# Partition function and low-temperature specific heat of the damped oscillator

## Premises

I take a coordinate $q$ of mass $M$ and frequency $\omega_0>0$, coupled linearly to a bath of harmonic oscillators $x_j$:

$$H=\frac{p^2}{2M}+\frac{M\omega_0^2q^2}{2}+\sum_j\left[\frac{p_j^2}{2m_j}+\frac{m_j\omega_j^2}{2}\left(x_j-\frac{c_j\,q}{m_j\omega_j^2}\right)^2\right].\tag{1}$$

With the coupling written inside a square, the minimum of the potential over the $x_j$ is $M\omega_0^2q^2/2$, so the bath leaves the static restoring force unchanged. The whole system is in canonical equilibrium at $\beta=1/kT$, with $k$ Boltzmann's constant, and no parameter of $H$ depends on temperature. I define

$$Z=\frac{Z_{\rm tot}}{Z_{\rm B}},\qquad F=-kT\ln Z,\qquad C=-T\frac{\partial^2F}{\partial T^2}=k\beta^2\frac{\partial^2\ln Z}{\partial\beta^2},\tag{2}$$

where $Z_{\rm tot}={\rm Tr}\,e^{-\beta H}$ and $Z_{\rm B}$ belongs to the bath without the oscillator. Thus $C$ is a difference: the heat capacity of the coupled system minus that of the bare bath.

To identify the friction, I solve the equations of motion of the $x_j$, insert them in that of $q$ and integrate by parts:

$$M\ddot q+M\int_0^tK(t-t')\,\dot q(t')\,dt'+M\omega_0^2q=\xi(t),\qquad K(t)=\frac1M\sum_j\frac{c_j^2}{m_j\omega_j^2}\cos\omega_jt .$$

The force $\xi$ is linear in the initial values. With the spectral density $J(\omega)=\frac{\pi}{2}\sum_j\frac{c_j^2}{m_j\omega_j}\delta(\omega-\omega_j)$, the Laplace transform of $K$ is

$$\hat\gamma(z)=\frac1M\sum_j\frac{c_j^2}{m_j\omega_j^2}\,\frac{z}{z^2+\omega_j^2}=\frac{2}{\pi M}\int_0^\infty\frac{J(\omega)}{\omega}\,\frac{z}{z^2+\omega^2}\,d\omega .\tag{3}$$

I keep the bath finite while doing the path integrals, then pass to a continuum, and let $T\to0$ last.

## Integrating out the bath

Feynman's formula gives $Z_{\rm tot}$ as the integral of $e^{-S/\hbar}$ over paths of period $\hbar\beta$ in imaginary time $\tau$, where $S$ is the integral of kinetic plus potential energy over one period. I expand

$$q(\tau)=\sum_{n=-\infty}^{\infty}q_ne^{i\nu_n\tau},\qquad \nu_n=n\nu,\qquad \nu=\frac{2\pi}{\hbar\beta},\qquad q_{-n}=q_n^*,$$

and likewise $x_j(\tau)$. Orthogonality of the exponentials separates the Matsubara frequencies $\nu_n$:

$$\frac S\hbar=\frac\beta2\sum_n\left\{M(\nu_n^2+\omega_0^2)|q_n|^2+\sum_j\left[m_j\nu_n^2|x_{jn}|^2+m_j\omega_j^2\left|x_{jn}-\frac{c_jq_n}{m_j\omega_j^2}\right|^2\right]\right\}.$$

Completing the square in $x_{jn}$ turns each square bracket into

$$m_j(\nu_n^2+\omega_j^2)\left|x_{jn}-\frac{c_jq_n}{m_j(\nu_n^2+\omega_j^2)}\right|^2+\frac{c_j^2}{m_j\omega_j^2}\,\frac{\nu_n^2}{\nu_n^2+\omega_j^2}\,|q_n|^2 .$$

At fixed $q(\tau)$ the shift of $x_{jn}$ has unit Jacobian. The first term therefore integrates to $Z_{\rm B}$, which cancels in (2). The second term, summed over $j$ with (3), leaves the influence functional

$$\mathcal I[q]=\exp\left[-\frac{\beta M}{2}\sum_n|\nu_n|\,\hat\gamma(|\nu_n|)\,|q_n|^2\right].$$

The total weight of a path $q(\tau)$ is then $\exp[-\frac{\beta M}{2}\sum_nD(|\nu_n|)|q_n|^2]$, with

$$D(z)=z^2+z\hat\gamma(z)+\omega_0^2 .\tag{4}$$

## The product formula

The remaining integrals are Gaussian. For each $n\ge1$ the terms $n$ and $-n$ combine, and the integral over the real and imaginary parts of $q_n$ gives $\pi/[\beta MD(\nu_n)]$. The integral over $q_0$ is the same as without the bath, because $D(0)=\omega_0^2$.

The normalisation of the measure does not depend on the potential, so I fix it with the uncoupled oscillator. Summing over its levels and using Euler's product for the hyperbolic sine,

$$Z_0(\omega_0)=\frac{1}{2\sinh(\hbar\beta\omega_0/2)}=\frac{1}{\hbar\beta\omega_0}\prod_{n\ge1}\frac{\nu_n^2}{\nu_n^2+\omega_0^2}.\tag{5}$$

The ratio of the Gaussian integrals is $Z/Z_0=\prod_{n\ge1}(\nu_n^2+\omega_0^2)/D(\nu_n)$. Hence

$$\boxed{Z=\frac{1}{\hbar\beta\omega_0}\prod_{n\ge1}\frac{\nu_n^2}{\nu_n^2+\nu_n\hat\gamma(\nu_n)+\omega_0^2}}\tag{6}$$

I have made no expansion in the couplings. From (3), $0\le z\hat\gamma(z)\le K(0)$ for $z>0$, so the logarithm of the $n$th factor is bounded in magnitude by $[\omega_0^2+K(0)]/\nu_n^2$. This bound is summable. The product converges, and I may take the continuum limit factor by factor as long as $K(0)$ stays bounded.

## Drude damping

I now choose the continuum

$$J(\omega)=M\gamma\omega\,\frac{\omega_D^2}{\omega^2+\omega_D^2},\qquad \gamma>0,\quad 0<\omega_D<\infty .$$

Since $\int_0^\infty d\omega/[(\omega^2+\omega_D^2)(\omega^2+z^2)]=\pi/[2z\omega_D(z+\omega_D)]$, equation (3) gives

$$\hat\gamma(z)=\frac{\gamma\,\omega_D}{z+\omega_D},\qquad K(t)=\gamma\omega_De^{-\omega_Dt}.$$

So $\gamma$ is the friction coefficient at zero frequency, and $K(0)=\gamma\omega_D$ is finite. Multiplying (4) by $z+\omega_D$ produces a cubic, which I factorise:

$$(z+\omega_D)D(z)=z^3+\omega_Dz^2+(\omega_0^2+\gamma\omega_D)z+\omega_0^2\omega_D=\prod_{a=1}^3(z+\lambda_a).\tag{7}$$

Its coefficients are positive, and $\omega_D(\omega_0^2+\gamma\omega_D)-\omega_0^2\omega_D=\gamma\omega_D^2>0$. By the Routh–Hurwitz criterion, ${\rm Re}\,\lambda_a>0$. Either all three $\lambda_a$ are real, or one is real and two form a conjugate pair.

To shorten the sums I set $\lambda_4=\omega_D$ and introduce signs $s_1=s_2=s_3=1$, $s_4=-1$, so that $D(z)=\prod_a(z+\lambda_a)^{s_a}$ with $a$ running from 1 to 4. Counting the signs and comparing coefficients in (7) gives three sum rules, with principal logarithms throughout:

$$\sum_as_a=2,\qquad\sum_as_a\lambda_a=0,\qquad\sum_as_a\ln\frac{\lambda_a}{\omega_0}=0 .\tag{8}$$

Let $u_a=\lambda_a/\nu=\hbar\beta\lambda_a/2\pi$. By the first rule, the $n$th factor of (6) equals $\prod_a(1+u_a/n)^{-s_a}$. Weierstrass's product, with Euler's constant $\gamma_{\rm E}$, reads

$$\prod_{n\ge1}\frac{e^{u/n}}{1+u/n}=e^{\gamma_{\rm E}u}\,\Gamma(1+u).$$

I raise it to the power $s_a$ at $u=u_a$ and multiply over $a$. The exponentials on both sides drop out by the second rule, leaving

$$\boxed{Z=\frac{1}{\hbar\beta\omega_0}\,\frac{\Gamma(1+u_1)\Gamma(1+u_2)\Gamma(1+u_3)}{\Gamma(1+u_4)}=\frac{\hbar\beta\omega_0}{4\pi^2}\,\frac{\Gamma(u_1)\Gamma(u_2)\Gamma(u_3)}{\Gamma(u_4)}}\tag{9}$$

The second form uses $\Gamma(1+u)=u\Gamma(u)$ and $u_1u_2u_3/u_4=(\omega_0/\nu)^2$.

Each $u_a$ is proportional to $\beta$. With the trigamma function $\psi'=(\ln\Gamma)''$, equation (2) gives the specific heat at any $T>0$:

$$\frac Ck=1+\sum_as_a\,u_a^2\,\psi'(1+u_a).\tag{10}$$

## Low temperature

For $2\pi kT\ll\hbar\min_a|\lambda_a|$ all $u_a$ are large and lie in the right half-plane. There Stirling's series holds and may be differentiated term by term:

$$\ln\Gamma(1+u)=u\ln u-u+\tfrac12\ln(2\pi u)+\frac1{12u}-\frac1{360u^3}+O(u^{-5}).$$

I insert it in the logarithm of (9) and use (8) on each term.

- The terms $-u_a$ cancel by the second rule.
- The terms $\frac12\ln(2\pi u_a)$ sum to $\ln(2\pi\omega_0/\nu)=\ln(\hbar\beta\omega_0)$ by the first and third rules. This cancels the prefactor.
- In $u_a\ln u_a$ the second rule lets me replace $\ln u_a$ by $\ln(\lambda_a/\omega_0)$. These terms sum to $-\beta E_0$, with the temperature-independent energy

$$E_0=-\frac{\hbar}{2\pi}\sum_as_a\lambda_a\ln\frac{\lambda_a}{\omega_0}.\tag{11}$$

With $\sigma_m=\sum_as_a\lambda_a^{-m}$, what remains is

$$\ln Z=-\beta E_0+\frac{\nu\sigma_1}{12}-\frac{\nu^3\sigma_3}{360}+O(T^5).\tag{12}$$

I can find the $\sigma_m$ without solving the cubic. The factorised form of $D$ gives

$$\ln\frac{D(z)}{\omega_0^2}=\sum_as_a\ln\left(1+\frac z{\lambda_a}\right)=\sigma_1z-\frac{\sigma_2}{2}z^2+\frac{\sigma_3}{3}z^3-\dots,$$

while expanding (4) directly gives $D/\omega_0^2=1+d_1z+d_2z^2+d_3z^3+\dots$, where

$$d_1=\frac{\gamma}{\omega_0^2},\qquad d_2=\frac{1-\gamma/\omega_D}{\omega_0^2},\qquad d_3=\frac{\gamma}{\omega_0^2\omega_D^2}.$$

Taking the logarithm and matching powers, I get $\sigma_1=d_1$ and $\sigma_3=3d_3-3d_1d_2+d_1^3$, that is,

$$\sigma_1=\frac{\gamma}{\omega_0^2},\qquad\sigma_3=-\frac{\gamma B}{\omega_0^4},\qquad B=3-\frac{\gamma^2}{\omega_0^2}-\frac{3\gamma}{\omega_D}-\frac{3\omega_0^2}{\omega_D^2}.$$

Putting $\nu=2\pi kT/\hbar$ in (12) and multiplying by $-kT$ yields

$$\boxed{F-E_0=-\frac\pi6\,\frac{\gamma\,(kT)^2}{\hbar\omega_0^2}-\frac{\pi^3}{45}\,\frac{\gamma B\,(kT)^4}{\hbar^3\omega_0^4}+O(T^6)}\tag{13}$$

so $E_0$ is the limit of $F$ at zero temperature. Two derivatives give

$$\boxed{\frac Ck=\frac\pi3\,\frac{\gamma\,kT}{\hbar\omega_0^2}+\frac{4\pi^3}{15}\,\frac{\gamma B}{\omega_0}\left(\frac{kT}{\hbar\omega_0}\right)^3+O(T^5)}\tag{14}$$

The leading term is linear in $T$ and independent of the cutoff $\omega_D$. Equations (13) and (14) are asymptotic expansions for $T\to0$ at fixed $\omega_0$, $\omega_D$ and $\gamma>0$. They rest on the Hamiltonian (1), the definition (2) and the Drude continuum.

For the undamped oscillator, (5) gives instead

$$\frac{C_0(\omega_0)}{k}=\left[\frac{\hbar\beta\omega_0/2}{\sinh(\hbar\beta\omega_0/2)}\right]^2\simeq(\hbar\beta\omega_0)^2e^{-\hbar\beta\omega_0}\qquad(\hbar\beta\omega_0\gg1),\tag{15}$$

which is activated.

## Where the linear term comes from

To see which frequencies carry the heat, I define

$$\rho(\omega)=\frac1\pi\sum_as_a\frac{\lambda_a}{\lambda_a^2+\omega^2}.$$

For ${\rm Re}\,\lambda>0$ and $z\ge0$, the function $\lambda/[\pi(\lambda^2+\omega^2)]$ integrates over positive $\omega$ to $1/2$, and its product with $\ln(\omega^2+z^2)$ integrates to $\ln(z+\lambda)$. Therefore

$$\int_0^\infty\rho\,d\omega=1,\qquad\int_0^\infty\rho\,\ln(\omega^2+z^2)\,d\omega=\ln D(z).$$

The second sum rule makes $\rho=O(\omega^{-4})$ at large $\omega$, so I may integrate the logarithm of the product (5), taken at frequency $\omega$, term by term against $\rho$. The result is the logarithm of (6):

$$\ln Z=\int_0^\infty\rho(\omega)\ln Z_0(\omega)\,d\omega,\qquad C=\int_0^\infty\rho(\omega)\,C_0(\omega)\,d\omega .$$

Thus $\rho$ acts as the change in the density of normal modes on adding the oscillator to the bath. At zero frequency it has the nonzero value $\rho(0)=\sigma_1/\pi=\gamma/(\pi\omega_0^2)$. I substitute $y=\hbar\beta\omega/2$. Because $\rho$ is bounded and continuous, dominated convergence gives, as $T\to0$,

$$\frac Ck\simeq\frac{2kT}{\hbar}\,\rho(0)\int_0^\infty\frac{y^2\,dy}{\sinh^2y}=\frac{2kT}{\hbar}\,\frac{\gamma}{\pi\omega_0^2}\,\frac{\pi^2}{6}=\frac\pi3\,\frac{\gamma\,kT}{\hbar\omega_0^2}.$$

This reproduces the leading term of (14). Damping spreads the single frequency $\omega_0$ into a distribution that reaches $\omega=0$, and the weight below $kT/\hbar$ is then proportional to $T$.

## Illustration: a rattling Ba guest

I model each Ba guest in a clathrate of composition Ba₈Ga₁₆Ge₃₀ as three identical, independent oscillators. Each has its own Drude bath, which stands for the cage. I assume $\hbar\omega_0$ = 5 meV, $\hbar\gamma$ = 0.1 meV and $\hbar\omega_D$ = 50 meV, so the numbers below are the model's. Once these are fixed, the guest mass does not enter (9).

The cubic (7) gives $\hbar\lambda_{1,2}$ = (0.0496 ± 5.005 i) meV and $\hbar\lambda_3$ = 49.90 meV. From (11), $E_0$ = 2.539 meV, against 2.500 meV without damping. The coefficient $B$ is 2.96, and the expansion (14) requires $T$ well below $\hbar|\lambda_1|/2\pi k$ = 9.24 K. The table lists $C/k$ for one oscillator.

| $T$ (K) | Damped, (10) | Linear term of (14) | Both terms of (14) | Undamped, (15) |
|---|---|---|---|---|
| 1 | 3.64 × 10⁻⁴ | 3.61 × 10⁻⁴ | 3.63 × 10⁻⁴ | 2.13 × 10⁻²² |
| 2 | 7.43 × 10⁻⁴ | 7.22 × 10⁻⁴ | 7.42 × 10⁻⁴ | 2.12 × 10⁻¹⁰ |
| 5 | 0.00352 | 0.00180 | 0.00212 | 0.00123 |
| 10 | 0.106 | outside range | outside range | 0.102 |
| 30 | 0.736 | outside range | outside range | 0.739 |

At 30 K the damped and undamped values agree within one percent. On cooling, the undamped value drops below the linear term at 5.24 K. At 1 K the linear term matches (10) within one percent, and the damped specific heat is 1.7 × 10¹⁸ times the undamped one.

On cooling, the damped specific heat (10) leaves the undamped curve (15) and approaches the linear term of (14), while the undamped value keeps falling exponentially. The plot shows $C/k$ of one oscillator on a logarithmic scale against $T$, for $\hbar\omega_0$ = 5 meV, $\hbar\gamma$ = 0.1 meV and $\hbar\omega_D$ = 50 meV. The vertical line at 5.24 K marks the crossover, where the undamped curve meets the linear term and the full result lies above both.

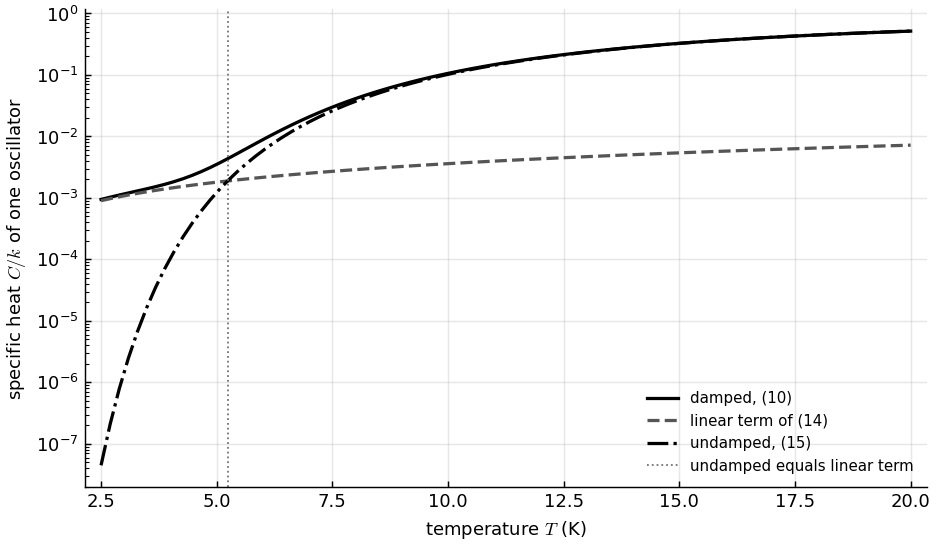

Eight guests per formula unit make 24 oscillators. With $R$ the gas constant, their contribution per mole of formula units obeys

$$\lim_{T\to0}\frac{C_{\rm mol}}{T}=24R\,\frac\pi3\,\frac{k\gamma}{\hbar\omega_0^2},$$

which for this model is 0.0720 J/(mol K²).